In a model of charge trapping in a ferroelectric capacitor, a trap with barrier $E$ has filled by time $t$ if $E+kT\,U<kT\ln(t/\tau_0)$. Here $\tau_0$ is the attempt time and $U$ the logarithm of a unit-mean exponential variable. The barriers are Gaussian with spread $\sigma$. Setting $U=0$ gives a sharp filling front, the zero line below, with the front held $1\sigma$ above the mean barrier.

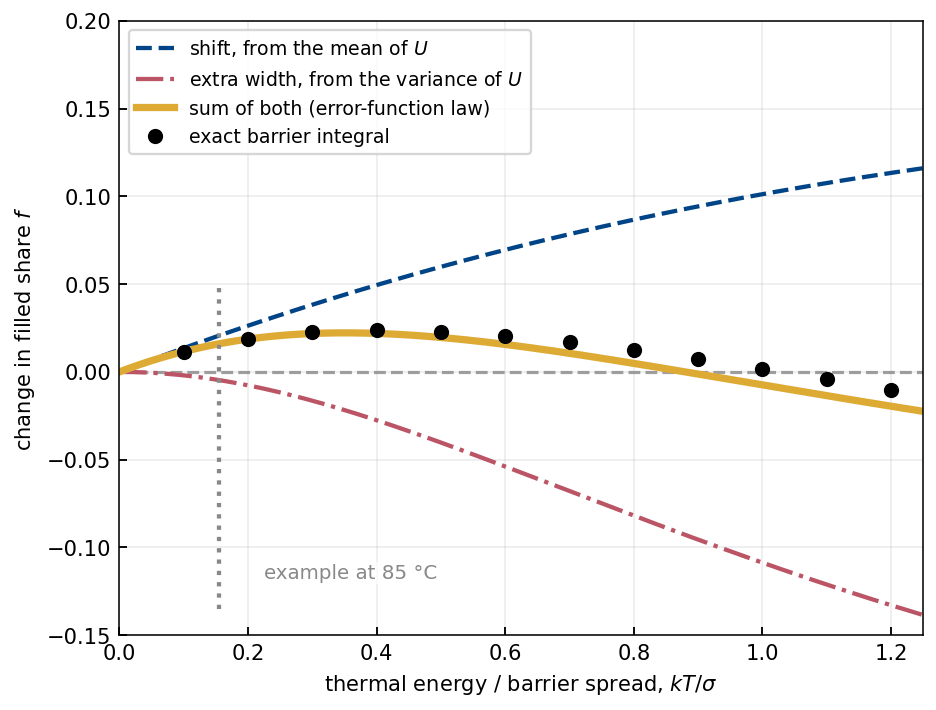

Restore $U$ one moment at a time, with $a=kT/\sigma$. Its mean, $-\gamma=-0.577$, advances the filling: the dashed curve leaves the origin linearly. Its variance, $\pi^2/6$, broadens the distribution and pushes probability past a front that lies above the mean: the dash-dotted curve starts quadratically. Hence the sum rises, then turns over.

The error-function law keeps both moments, so its argument is $(1+\gamma a)/\sqrt{1+\pi^2a^2/6}$. This returns to 1 at

$$a=\frac{2\gamma}{\pi^2/6-\gamma^2}.$$

Find that crossing on the solid curve, then read the two components there: the sharp front is right only because two sizeable errors cancel.

The black points cross later, since $U$ is not Gaussian. Their close fit at small $a$ owes something to the chosen front: the leading skewness error, proportional to $a^3(z^2-1)e^{-z^2/2}$ with $z$ the law's argument, nearly vanishes at $z\approx1$.